# Width of the wall-contaminated zone after linear cooling

I consider a solid in contact with a crucible wall that supplies an impurity. I want the distance from the wall over which the concentration exceeds a chosen threshold once the solid has cooled. My premises are these:

- The solid fills the half-space $x>0$ and is free of the impurity at $t=0$.
- The concentration $C$, in atoms per unit volume, is bounded, and the wall holds it at a constant value, $C(0,t)=C_s$, for $t>0$.
- The impurity is a single mobile species obeying Fick's law, with no drift, trapping or precipitation.
- The temperature $T(t)$ is uniform in space. The diffusivity is $D=D_0\exp(-E/k_BT)$, with constant prefactor $D_0$ and constant activation energy $E>0$ per atom; $k_B$ is Boltzmann's constant.

## Problem 1. Removing the thermal history

*Reduce the diffusion equation with a time-dependent diffusivity to one with a constant coefficient.*

**Solution.** Since $D$ does not depend on position, Fick's law and conservation of atoms give

$$\frac{\partial C}{\partial t}=D(t)\,\frac{\partial^2C}{\partial x^2}.$$

I introduce the accumulated diffusion area

$$Q(t)=\int_0^t D\big(T(t')\big)\,dt'. \tag{1}$$

Because $D>0$, $Q$ increases strictly with $t$ and can replace it as the independent variable. The chain rule gives $\partial C/\partial t=D\,\partial C/\partial Q$, and the factor $D$ cancels:

$$\frac{\partial C}{\partial Q}=\frac{\partial^2C}{\partial x^2}. \tag{2}$$

The conditions become $C=0$ at $Q=0$ and $C=C_s$ at $x=0$. The constancy of $C_s$ keeps the thermal history out of the boundary condition as well. Two histories with the same $Q$ therefore leave the same profile.

## Problem 2. The profile and the uptake

*Solve equation (2), and find the number of atoms that have entered per unit wall area.*

**Solution.** The equation and its conditions are unchanged under $x\to\lambda x$, $Q\to\lambda^2Q$ with $\lambda>0$. I therefore put $C=C_sf(\eta)$ with $\eta=x/(2\sqrt Q)$. The derivatives are

$$\frac{\partial C}{\partial Q}=-\frac{C_s\,\eta f'}{2Q},\qquad \frac{\partial^2C}{\partial x^2}=\frac{C_sf''}{4Q},$$

so $f''+2\eta f'=0$ and $f'\propto e^{-\eta^2}$. The wall requires $f(0)=1$ and the clean initial state requires $f(\infty)=0$. These fix both constants:

$$C=C_s\operatorname{erfc}\frac{x}{2\sqrt Q},\qquad \operatorname{erfc}z=\frac{2}{\sqrt\pi}\int_z^\infty e^{-y^2}dy. \tag{3}$$

By the uniqueness theorem for bounded solutions of the diffusion equation, this is the solution.

The flux through the wall is $-D\,\partial C/\partial x$ at $x=0$, which equals $DC_s/\sqrt{\pi Q}$. I integrate it over time, using $D\,dt=dQ$, and obtain the uptake per unit area,

$$N=2C_s\sqrt{Q/\pi}. \tag{4}$$

## Problem 3. The width at a threshold

*Find the distance $x_*$ at which $C$ equals a threshold $C_*$, and its sensitivity to the ratio $r=C_*/C_s$, with $0<r<1$.*

**Solution.** The function erfc falls monotonically from 1 to 0 on the positive axis, so $\operatorname{erfc}z_*=r$ has a single root, $z_*=\operatorname{erfc}^{-1}r$. I define the contaminated zone as the region with $C>C_*$. Its width is

$$x_*=2\sqrt Q\,\operatorname{erfc}^{-1}\!\left(\frac{C_*}{C_s}\right). \tag{5}$$

To bound the dependence on $r$, I shift the integration variable in the definition of erfc:

$$\operatorname{erfc}z=\frac{2}{\sqrt\pi}\,e^{-z^2}\int_0^\infty e^{-2zs-s^2}ds.$$

For $z>0$, dropping either term in the exponent of the integrand enlarges the integral. This gives two inequalities,

$$\operatorname{erfc}z<e^{-z^2},\qquad \operatorname{erfc}z<\frac{e^{-z^2}}{\sqrt\pi\,z}. \tag{6}$$

The first implies $x_*<2\sqrt{Q\ln(1/r)}$. Differentiating $\operatorname{erfc}z_*=r$ gives $dz_*/dr=-\tfrac12\sqrt\pi\,e^{z_*^2}$, and with the second inequality I find, at fixed $Q$,

$$\sigma\equiv\frac{\partial\ln x_*}{\partial\ln(C_s/C_*)}=\frac{\sqrt\pi\,r\,e^{z_*^2}}{2z_*}<\frac{1}{2z_*^2}. \tag{7}$$

The sensitivity thus tends to zero as the threshold is lowered.

## Problem 4. The diffusion area of a linear ramp

*Evaluate $Q$ for $T=T_0-Bt$, with a constant cooling rate $B>0$, when the ramp ends at a temperature $T_f$ between 0 and $T_0$.*

**Solution.** From here on, $Q$ and $x_*$ refer to the end of the ramp. With $dt=-dT/B$, equation (1) becomes

$$Q=S(T_0)-S(T_f),\qquad S(T)=\frac{D_0}{B}\int_0^T e^{-E/k_BT'}\,dT'.$$

I write $u=E/k_BT$ and substitute $E/k_BT'=u+s$. Then $|dT'|=(E/k_B)\,ds/(u+s)^2$, and $s$ runs from 0 to infinity. Taking out the factors $e^{-u}$ and $u^{-2}$ leaves

$$S(T)=\frac{D(T)\,k_BT^2}{EB}\,g(u),\qquad g(u)=\int_0^\infty\frac{e^{-s}\,ds}{(1+s/u)^2}. \tag{8}$$

The further substitution $y=1+s/u$ gives $g(u)=u\,e^u\,\mathrm E_2(u)$, where $\mathrm E_2(u)=\int_1^\infty e^{-uy}y^{-2}dy$ is the exponential integral of order 2.

Let $u_0$ and $u_f$ be the values of $u$ at $T_0$ and $T_f$. I define

$$\tau=\frac{k_BT_0^2}{EB},\qquad Q_a=D(T_0)\,\tau,\qquad \delta=\left(\frac{T_f}{T_0}\right)^2\frac{D(T_f)}{D(T_0)}.$$

In these terms the ramp gives

$$Q=Q_a\left[g(u_0)-\delta\,g(u_f)\right]. \tag{9}$$

At the start of the ramp $d\ln D/dt=-EB/(k_BT_0^2)=-1/\tau$. So $\tau$ is the initial decay time of the diffusivity, and $Q_a$ is the diffusion area of a hold at $T_0$ lasting $\tau$.

Two scalings follow. At fixed $T_0$ and $T_f$, $Q$ is proportional to $1/B$, so $x_*\propto B^{-1/2}$. At fixed $B$ and $T_f$, the integral for $S$ gives $\partial Q/\partial T_0=D(T_0)/B$, and hence

$$\frac{\partial\ln x_*}{\partial\ln T_0}=\frac{T_0D(T_0)}{2BQ}=\frac{u_0Q_a}{2Q}. \tag{10}$$

## Problem 5. The short formula and its error

*Show that $Q$ approaches $Q_a$ when $k_BT_0\ll E$ and $\delta\ll1$, and bound the error in the width.*

**Solution.** For a lower bound on $g$ I use $1+s/u<e^{s/u}$, valid for $s>0$. The integrand in (8) then exceeds $e^{-s(1+2/u)}$, whose integral is $u/(u+2)$.

For an upper bound I start from the identity

$$-\frac{d}{ds}\,\frac{e^{-s}}{1+s/u}=\frac{e^{-s}}{(1+s/u)^2}\left(1+\frac1u+\frac su\right).$$

Over $0<s<\infty$ the left side integrates to 1. The right side integrates to $(1+1/u)\,g$ plus a positive term. Together the two bounds read

$$\frac{u}{u+2}<g(u)<\frac{u}{u+1}.$$

In particular $0<g(u_f)<1$, so equation (9) gives

$$\frac{u_0}{u_0+2}-\delta<\frac{Q}{Q_a}<\frac{u_0}{u_0+1}. \tag{11}$$

Both sides tend to 1 as $u_0\to\infty$ and $\delta\to0$. Inserting $Q_a$ in (5), I reach the short formula for the width:

$$\boxed{\,x_*\simeq x_a=2\sqrt{\frac{D(T_0)\,k_BT_0^2}{EB}}\;\operatorname{erfc}^{-1}\!\left(\frac{C_*}{C_s}\right)} \tag{12}$$

Beyond the opening premises and the linear ramp, it requires $k_BT_0\ll E$ and cooling that continues until $\delta\ll1$. Since $x_*/x_a=\sqrt{Q/Q_a}$, its error is bracketed by

$$\sqrt{\frac{u_0}{u_0+2}-\delta}<\frac{x_*}{x_a}<\sqrt{\frac{u_0}{u_0+1}}, \tag{13}$$

where the lower bound applies when its radicand is positive. The upper bound is less than 1, so the short formula overestimates the width for every finite $u_0$.

## Problem 6. Four walls instead of one

*Replace the half-space by a long prism with a square section of side $L$, with no variation along its axis and all four walls at $C_s$. Bound the concentration and the contaminated fraction of the section.*

**Solution.** The change of variable in Problem 1 works in two dimensions too. Let $C_i$ be the profile (3) with $x$ replaced by the distance from wall $i$. Each $C_i$ solves the two-dimensional equation and vanishes initially. On the boundary each $C_i$ is at most $C_s$, while their sum is at least $C_s$. The maximum principle for bounded solutions then gives

$$\max_i C_i\le C\le\sum_{i=1}^4C_i. \tag{14}$$

On the line from the middle of one wall to the centre, each of the other three walls is at least $L/2$ away. By (6), they raise $C/C_s$ above the half-space value by less than $3e^{-\Lambda}$, where $\Lambda=L^2/(16Q)$.

For the area I use both sides of (14). Every point closer than $x_*$ to a wall is contaminated. A point farther than $x_4=2\sqrt Q\,\operatorname{erfc}^{-1}(r/4)$ from all walls is clean, because each of the four terms is then below $C_*/4$. For $x_4<L/2$, the contaminated fraction $F$ therefore obeys

$$1-\left(1-\frac{2x_*}{L}\right)^2\le F\le1-\left(1-\frac{2x_4}{L}\right)^2. \tag{15}$$

The maximum principle also covers a wall concentration that varies in time between 0 and $C_s$. The resulting profile lies below the one for constant $C_s$, so the constant-wall width is an upper bound for that case.

## Problem 7. Iron entering a quasi-mono ingot

*A quasi-mono silicon ingot cools at 20 K per hour while iron enters from the crucible side walls. Find the width of the contaminated zone, the stage at which it forms, the share of the section it takes, and the cooling rate that would reduce it to 20 mm.*

**Solution.** I treat the ingot as the prism of Problem 6 and start the clock when the section is solid and still clean. I assume the following round parameters for a model of iron in silicon, so the results below belong to this model.

| Assumed parameter | Value |
|---|---|
| Prefactor $D_0$ | 0.001 cm²/s |
| Activation energy $E$ | 0.7 eV |
| Starting temperature $T_0$ | 1680 K |
| Final temperature $T_f$ | 600 K |
| Wall concentration $C_s$ | 1.0 × 10¹⁴ cm⁻³ |
| Threshold $C_*$ | 1.0 × 10¹¹ cm⁻³ |
| Side of the section $L$ | 80 cm |

**Diffusion area.** The ramp lasts 54 h. At its start $u_0$ = 4.84 and $D(T_0)$ = 7.94 × 10⁻⁶ cm²/s. The decay time is $\tau$ = 17.4 h, which makes $Q_a$ = 0.497 cm². With $g(u_0)$ = 0.734 and $\delta$ = 2.1 × 10⁻⁵, equation (9) gives $Q$ = 0.364 cm². By (4), the uptake is 6.8 × 10¹³ atoms per cm² of wall.

**Width.** The ratio $r$ = 0.0010 has $z_*$ = 2.33. The short formula (12) gives $x_a$ = 32.8 mm, and (13) places the width between 27.6 and 29.9 mm. Equations (5) and (9) give

$x_*$ = **28.1 mm**,

so at this $u_0$ the short formula is too large by 17 per cent. Since $\Lambda$ = 1100, the other three walls leave the printed width unchanged at the middle of a wall.

The full width stays between the two bounds (13) and approaches the short formula from below, only slowly, as $u_0$ grows. The plot shows $x_*/x_a$ against $u_0$ with $T_f/T_0$ held at 0.357; this ratio depends on neither the threshold nor the cooling rate. The vertical line marks the iron model, where $u_0$ = 4.84 and $x_*/x_a$ = 0.856.

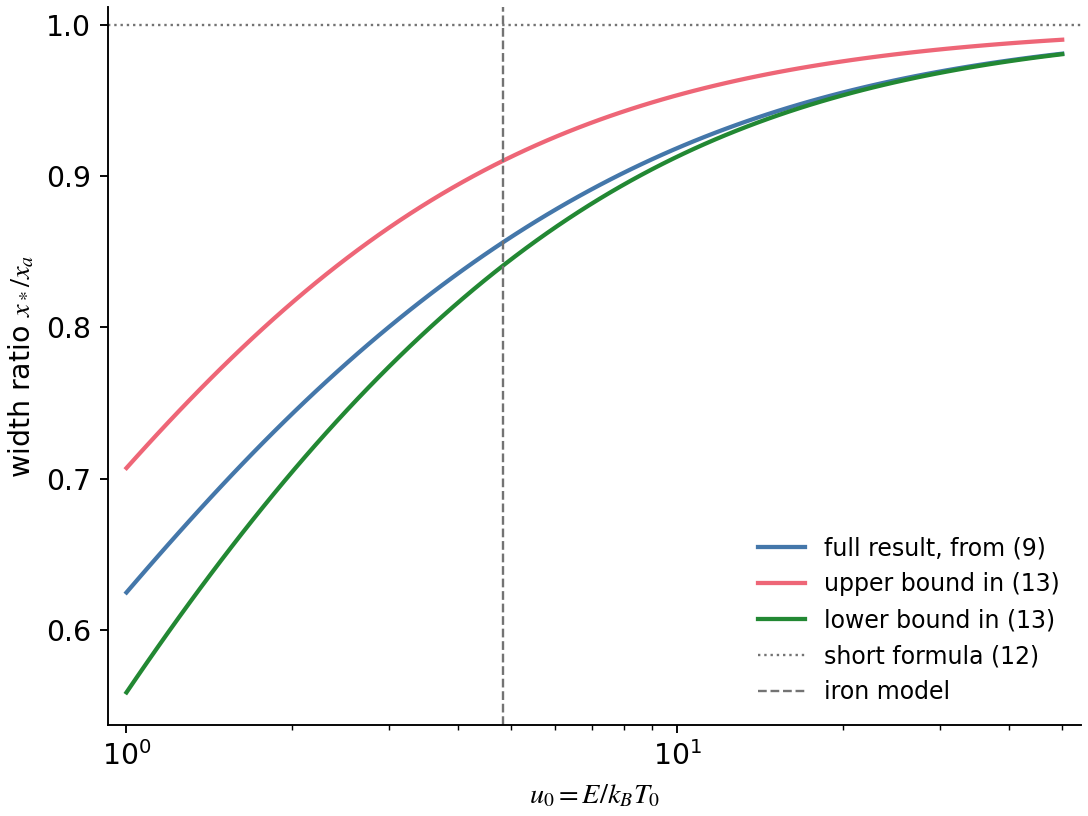

**Sensitivity.** Equation (7) gives $\sigma$ = 0.086, while the logarithmic sensitivity (10) to the starting temperature is 3.30. A small relative change in $T_0$ thus moves the width more than the same relative change in $C_s$. For other thresholds I obtain:

| $C_*$ (cm⁻³) | $z_*$ | $x_*$ (mm) | $x_a$ (mm) |
|---|---|---|---|
| 1.0 × 10¹⁰ | 2.75 | 33.2 | 38.8 |
| 1.0 × 10¹¹ | 2.33 | 28.1 | 32.8 |
| 1.0 × 10¹² | 1.82 | 22.0 | 25.7 |
| 1.0 × 10¹³ | 1.16 | 14.0 | 16.4 |

**Stage of formation.** By (5), the zone has 9/10 of its final width at the temperature where $S(T_0)-S(T)=(9/10)^2Q$, whatever the threshold. Solving with (8), I find $T$ = 1334 K. The ingot reaches this after 17.3 h, within the first half of the ramp.

**Share of the section.** With $x_4$ = 31.3 mm, equation (15) puts the contaminated fraction between 13.6 and 15.0 per cent.

**Required cooling rate.** Between the same two temperatures $x_*\propto B^{-1/2}$, so a target width $x_t$ needs the rate $B\,(x_*/x_t)^2$. Narrowing the model's iron zone from 28.1 mm to 20 mm requires raising the cooling rate from 20 to 39.5 K per hour.